# At what size does a Frank loop become more stable than a {311} defect?

**Question.** Silicon is implanted with Si ions at 10¹⁴ $\text{cm}^{-2}$ and annealed at 800 °C. The excess interstitials can sit in long, rod-like {311} defects or in faulted Frank loops. Suppose the {311} defect costs a fixed energy $e_3$ per interstitial and the loop costs $e_F+c\,n^{-1/2}$ per interstitial, with $e_3>e_F$. Above which number $n$ of interstitials is the loop the more stable defect? Where does the power $-1/2$ come from, and what should I do about the logarithm of the size that hides in $c$?

---

**Answer.** The loop is more stable above

$$n_c=\left(\frac{c}{e_3-e_F}\right)^2 ,$$

where $c$ is to be evaluated at $n_c$ itself. The derivation below finds $e_F$ and $c$ from the geometry and elasticity of the loop, compares the two defects, and then lets the logarithm vary.

## 1. Premises and conventions

1. The number $n$ counts the extra silicon atoms in a defect. It is treated as continuous.
2. All costs are formation free energies at the annealing temperature, measured against the same number of atoms in perfect crystal. I call them energies for short.
3. The {311} defect has a fixed cross-section, so its length is proportional to $n$. "Long" means that the energy of its two ends is dropped: $E_3(n)=e_3n$. Section 7 puts the ends back.
4. The Frank loop is a circle of radius $R$ in a {111} plane. Its Burgers vector is normal to that plane and has length $b=a/\sqrt3$, with $a$ the cubic lattice parameter. The loop encloses a stacking fault of energy $\gamma$ per area.
5. The crystal around the loop is an infinite, linear, isotropic elastic medium with shear modulus $\mu$ and Poisson ratio $\nu$. Defects do not interact, and no external stress acts.
6. "More stable" means a lower total energy at equal $n$.

Premise 6 also covers defects in contact with a solution of free interstitials. If $m$ is the chemical potential of an interstitial in that solution, each defect has the grand-canonical cost $E(n)-mn$. At equal $n$ the term $mn$ cancels from the difference.

## 2. Radius and number of interstitials

The diamond cubic cell holds 8 atoms, so the volume per atom is $\Omega=a^3/8$. The loop opens the crystal by $b$ over the area $\pi R^2$, and the inserted atoms fill this volume at the density of the crystal:

$$n\,\Omega=\pi R^2 b .$$

Hence

$$R=\lambda\sqrt n,\qquad \lambda=\sqrt{\frac{\Omega}{\pi b}}=a\sqrt{\frac{\sqrt3}{8\pi}} .$$

The area is proportional to $n$ and the perimeter to $\sqrt n$.

## 3. The fault gives $e_F$

The fault energy is $\gamma\pi R^2=\gamma\,\Omega n/b$. Divided by $n$, it is independent of size:

$$e_F=\frac{\gamma\,\Omega}{b}=\frac{\sqrt3}{8}\,\gamma a^2 .$$

## 4. The dislocation line gives $c$

Blin's formula gives the elastic energy of one closed dislocation loop in an infinite isotropic medium. With $D=|\mathbf x-\mathbf x'|$ the distance between two line elements,

$$W=\frac{\mu}{8\pi}\oint\!\!\oint\frac{(\mathbf b\cdot d\mathbf l)(\mathbf b\cdot d\mathbf l')}{D}
+\frac{\mu}{8\pi(1-\nu)}\oint\!\!\oint(\mathbf b\times d\mathbf l)_i\,\frac{\partial^2 D}{\partial x_i\partial x_j}\,(\mathbf b\times d\mathbf l')_j .$$

The first term vanishes because $\mathbf b$ is perpendicular to every line element. In the second term,

$$\frac{\partial^2 D}{\partial x_i\partial x_j}=\frac{\delta_{ij}-\hat D_i\hat D_j}{D},$$

where $\hat{\mathbf D}$ is the unit vector along the chord between the two elements. Within the loop plane, the numerator projects onto the direction perpendicular to the chord.

Let the elements sit at the angles $\theta$ and $\theta+\varphi$ on the circle. Three facts follow from the geometry:

- The chord has length $D=2R\sin(\varphi/2)$.
- The vectors $\mathbf b\times d\mathbf l$ and $\mathbf b\times d\mathbf l'$ are radial, with lengths $bR\,d\theta$ and $bR\,d\varphi$.
- The perpendicular to the chord bisects the angle between the two radii, so each projection supplies a factor $\cos(\varphi/2)$. The two signs are equal and cancel in the product.

The integrand is therefore $b^2R\cos^2(\varphi/2)/[2\sin(\varphi/2)]$. It diverges as $\varphi\to0$, where linear elasticity would have to describe the dislocation core. The convention here is to leave out pairs of elements closer than an arc length $\rho$. With $\delta=\rho/R$, the integral over $\theta$ gives $2\pi$, and

$$W=\frac{\mu b^2R}{4(1-\nu)}\int_\delta^{2\pi-\delta}\frac{\cos^2(\varphi/2)}{2\sin(\varphi/2)}\,d\varphi .$$

The integrand is symmetric about $\varphi=\pi$. Substituting $u=\varphi/2$ on one half and doubling gives

$$\int_\delta^{2\pi-\delta}\frac{\cos^2(\varphi/2)}{2\sin(\varphi/2)}\,d\varphi
=2\int_{\delta/2}^{\pi/2}\left(\frac1{\sin u}-\sin u\right)du
=2\left[-\ln\tan\frac\delta4-\cos\frac\delta2\right].$$

For small $\delta$ the last bracket equals $\ln(4/\delta)-1+\tfrac{5}{48}\delta^2$ up to higher orders. Keeping the terms that survive as $\delta\to0$,

$$W=KR\left[\ln\frac{4R}{\rho}-1\right],\qquad K=\frac{\mu b^2}{2(1-\nu)} .$$

A core energy $w$ per length of line adds $2\pi Rw$. This has the same form as a change of the constant in the bracket, so it is absorbed by replacing $\rho$ with $\rho\,e^{-2\pi w/K}$. From here on, $\rho$ includes the core in this way.

Inserting $R=\lambda\sqrt n$ gives the total energy of the loop,

$$E_F(n)=e_Fn+c(n)\sqrt n,\qquad c(n)=\kappa\left[\ln\frac{4\lambda\sqrt n}{\rho}-1\right],\qquad \kappa=K\lambda .$$

Division by $n$ yields the form in the question, $e_F+c\,n^{-1/2}$. The power $-1/2$ is the ratio of perimeter to area.

## 5. Crossover with the logarithm frozen

Let $\Delta=e_3-e_F>0$, and hold $c>0$ constant. The loop minus the {311} defect, at equal $n$, costs

$$G(n)=E_F(n)-E_3(n)=c\sqrt n-\Delta n=\sqrt n\,\bigl(c-\Delta\sqrt n\bigr).$$

The factor $\sqrt n$ is positive, and the bracket falls steadily with $n$. So $G$ changes sign once, from positive to negative, at $\sqrt n=c/\Delta$:

$$\boxed{\,n_c=\left(\frac{c}{e_3-e_F}\right)^2\,}$$

Below $n_c$ the {311} defect has the lower energy, because the loop pays for its line. Above $n_c$ the loop has the lower energy, because the saving $\Delta$ per interstitial outweighs the line.

## 6. Crossover with the logarithm restored

Now let $c$ vary with $n$. The convenient variable is $y=4R/\rho=4\lambda\sqrt n/\rho$. Then

$$G=\kappa\sqrt n\,f(y),\qquad f(y)=\ln y-1-\beta y,\qquad \beta=\frac{\Delta\,\rho}{4\lambda\kappa}.$$

**One crossover.** Restrict the loops to $R\ge\rho$, that is $y\ge4$, and assume

$$\beta<\frac{\ln4-1}{4}.$$

Then $f(4)>0$, while $f\to-\infty$ for large $y$, so $f$ has a zero. Since $f''=-1/y^2<0$, the function is concave. A concave function that starts positive cannot have two zeros: at the first of them it would have to lie above a weighted mean of a positive value and zero. So there is one crossover $y_c$, and the loop is the more stable defect above it. The size follows from

$$n_c=\left(\frac{\rho\,y_c}{4\lambda}\right)^2,\qquad \ln y_c-1=\beta y_c .$$

Multiplying the second equation by $\kappa$ and using the definition of $\beta$ turns it into $c(n_c)=\Delta\sqrt{n_c}$. This is the boxed formula with $c$ taken at $n_c$. Freezing the logarithm therefore causes no error in $n_c$ if it is frozen at the crossover size.

**Closed form.** Exponentiating gives $-\beta y_c\,e^{-\beta y_c}=-e\beta$. Concavity makes $f'(y_c)=1/y_c-\beta$ negative, so $\beta y_c>1$. This selects the lower real branch of the Lambert function:

$$y_c=-\frac{1}{\beta}\,W_{-1}(-e\beta).$$

**Iteration.** One can also start from a guess, compute $c$, apply the boxed formula, and repeat. In terms of $y$ a step reads

$$y\;\to\; g(y)=\frac{\ln y-1}{\beta}=y+\frac{f(y)}{\beta}.$$

For $4\le y<y_c$ we have $f>0$, so the step raises $y$. Because $g$ is increasing, it cannot pass $g(y_c)=y_c$. For $y>y_c$ the same argument holds with the directions reversed. The sequence is monotonic and bounded, so it converges, and its limit is the one fixed point $y_c$.

**Sensitivity.** Write $L=\ln y_c-1=\beta y_c$, which is larger than 1. Differentiating $\ln y_c-1=\beta y_c$ at fixed $\kappa$, $\lambda$ and $\rho$ gives

$$\frac{d\ln n_c}{d\ln\Delta}=-\frac{2L}{L-1}.$$

The frozen formula would give $-2$. The logarithm strengthens the dependence because a larger crossover size also raises $c$.

## 7. What "long" requires

Give the {311} defect a constant end energy $A>0$, so that $E_3=e_3n+A$, and freeze $c$ again. The condition of equal energies becomes

$$\Delta n-c\sqrt n+A=0 .$$

For $A<c^2/(4\Delta)$ its larger root is

$$n_c'=\frac{n_c}{4}\left[1+\sqrt{1-\frac{4A}{\Delta n_c}}\,\right]^2 ,$$

where $c^2=\Delta^2n_c$ was used. To first order in $A$,

$$\frac{n_c'}{n_c}=1-\frac{2A}{\Delta n_c}.$$

The ends make the {311} defect dearer and lower the crossover. The long-defect limit thus requires the end energy per interstitial, $A/n_c$, to be small compared with $\Delta/2$.

## 8. Exchange of single interstitials has another threshold

The size $n_c$ compares whole defects. A different question is whether energy falls when one interstitial moves from a long {311} defect to a loop. The {311} defect gives back $e_3$, while the loop takes up the marginal cost

$$\frac{dE_F}{dn}=e_F+\frac{c+\kappa}{2\sqrt n}=e_F+\frac{\kappa\ln y}{2\sqrt n}.$$

The extra $\kappa$ comes from $dc/dn=\kappa/(2n)$. With $c$ frozen this extra term is absent, and the marginal cost equals $e_3$ at

$$n_x=\frac{n_c}{4}\qquad(c\text{ frozen}).$$

At this size $G$ has its maximum, $c^2/(4\Delta)$.

With the logarithm restored, the threshold satisfies $\ln y_x=2\beta y_x$. The function $\ln y-2\beta y$ is concave, and the condition on $\beta$ in section 6 makes it positive at $y=4$. At $y_c$ it equals $1-L<0$. Hence there is one threshold for $y\ge4$, and it lies below the crossover: $n_x<n_c$.

A loop with $n_x<n<n_c$ can therefore lower the total energy by taking interstitials from a long {311} defect, although a {311} defect of the loop's own size would cost less than the loop.

The same marginal costs fix the concentration $C$ of free interstitials in equilibrium with each defect. For a dilute ideal solution $m=k_BT\ln(C/C^*)$, where $C^*$ is the concentration in equilibrium with perfect crystal. Setting $m$ equal to the marginal cost for a long {311} defect and for a loop of size $n_c$, and dividing, gives

$$\frac{C_{311}}{C_{\text{loop}}(n_c)}=\exp\left[\frac{\Delta}{2k_BT}\left(1-\frac1L\right)\right].$$

Here $\kappa/\sqrt{n_c}=\Delta/L$ was used. Since $L>1$, the ratio exceeds 1. At the size where the two defects cost the same, the {311} defect still maintains the higher concentration around it.

## 9. Numerical illustration: Si-implanted Si at 800 °C

**Elastic input.** The compiled elastic constants of silicon are $C_{11}=$ 165.64 GPa, $C_{12}=$ 63.94 GPa and $C_{44}=$ 79.51 GPa (Oses 2018, temperature not stated). The model uses them at the annealing temperature and makes them isotropic by the Voigt average:

$$\mu=\frac{C_{11}-C_{12}+3C_{44}}{5},\qquad B=\frac{C_{11}+2C_{12}}{3},\qquad \nu=\frac{3B-2\mu}{2(3B+\mu)} .$$

This gives $\mu=$ 68.0 GPa and $\nu=$ 0.218.

**Assumed input.** The remaining parameters are assumed: lattice parameter $a=$ 0.54 nm, fault energy $\gamma=$ 0.06 J/m², {311} cost $e_3=$ 0.65 eV per interstitial, and core cutoff $\rho=$ 0.2 nm. The numbers that follow belong to this model.

**Loop parameters.** The formulas of sections 2 to 4 give

- $b=$ 0.312 nm and $\lambda=$ 0.142 nm,
- $e_F=$ 0.0236 eV, so $\Delta=$ 0.626 eV,
- $\kappa=$ 3.74 eV.

**Crossover.** Here $\beta=$ 0.0591, below the bound $(\ln4-1)/4=$ 0.0966, so there is one crossover. Its equation has the solution $y_c=$ 48.9, which means

$n_c=$ **298 interstitials**, with a loop radius of 2.45 nm.

The frozen formula reproduces this with $c(n_c)=$ 10.8 eV. Starting the iteration at $n=$ 50 instead gives 142, 227 and 270 in the first three steps, rising towards $n_c$. The costs on either side of the crossover are:

| $n$ | $R$ (nm) | loop, per interstitial (eV) | loop, marginal (eV) | long {311} (eV) |
|---|---|---|---|---|
| 50 | 1.00 | 1.08 | 0.817 | 0.65 |
| 298 | 2.45 | 0.650 | 0.445 | 0.65 |
| 1000 | 4.48 | 0.437 | 0.290 | 0.65 |

The sensitivity $d\ln n_c/d\ln\Delta$ is −3.06. The threshold for taking single interstitials from a long {311} defect is $n_x=$ 99.6, or 0.334 of $n_c$. With 0 °C at 273.15 K, the annealing temperature is $T=$ 1073.15 K, and the concentration ratio of section 8 is 9.16.

The loop's marginal cost falls below the cost of the long {311} defect at $n_x$, and its average cost per interstitial follows only at the larger size $n_c$. Both loop costs are plotted against $n$ with the logarithm restored, at fixed $\gamma=$ 0.06 J/m², $e_3=$ 0.65 eV and $\rho=$ 0.2 nm, with the lattice parameter and elastic constants given above. Between the two marked sizes, a loop can gain by taking interstitials from a long {311} defect although it still costs more than a {311} defect of its own size.

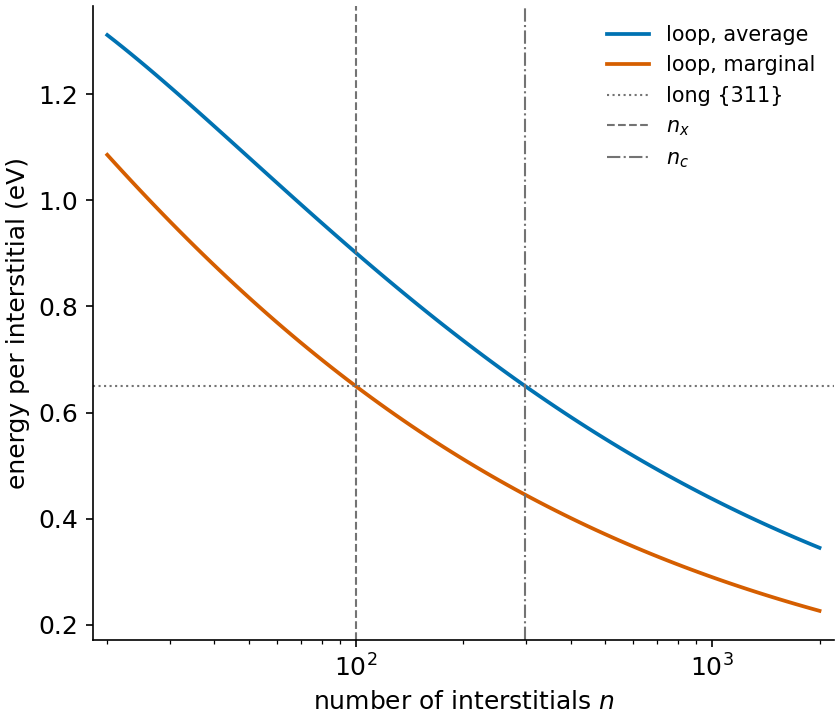

**Link to the dose.** Assume that the number of excess interstitials left by each implanted ion is 1 and that all of them are shared equally among $N$ defects per area. Each defect then holds $n=Q/N$ interstitials, with $Q=$ 10¹⁴ $\text{cm}^{-2}$. The condition $n>n_c$ becomes $N<Q/n_c$, which is 3.36 × 10¹¹ $\text{cm}^{-2}$. In this model, Frank loops are the more stable form once the defect density has fallen below that value.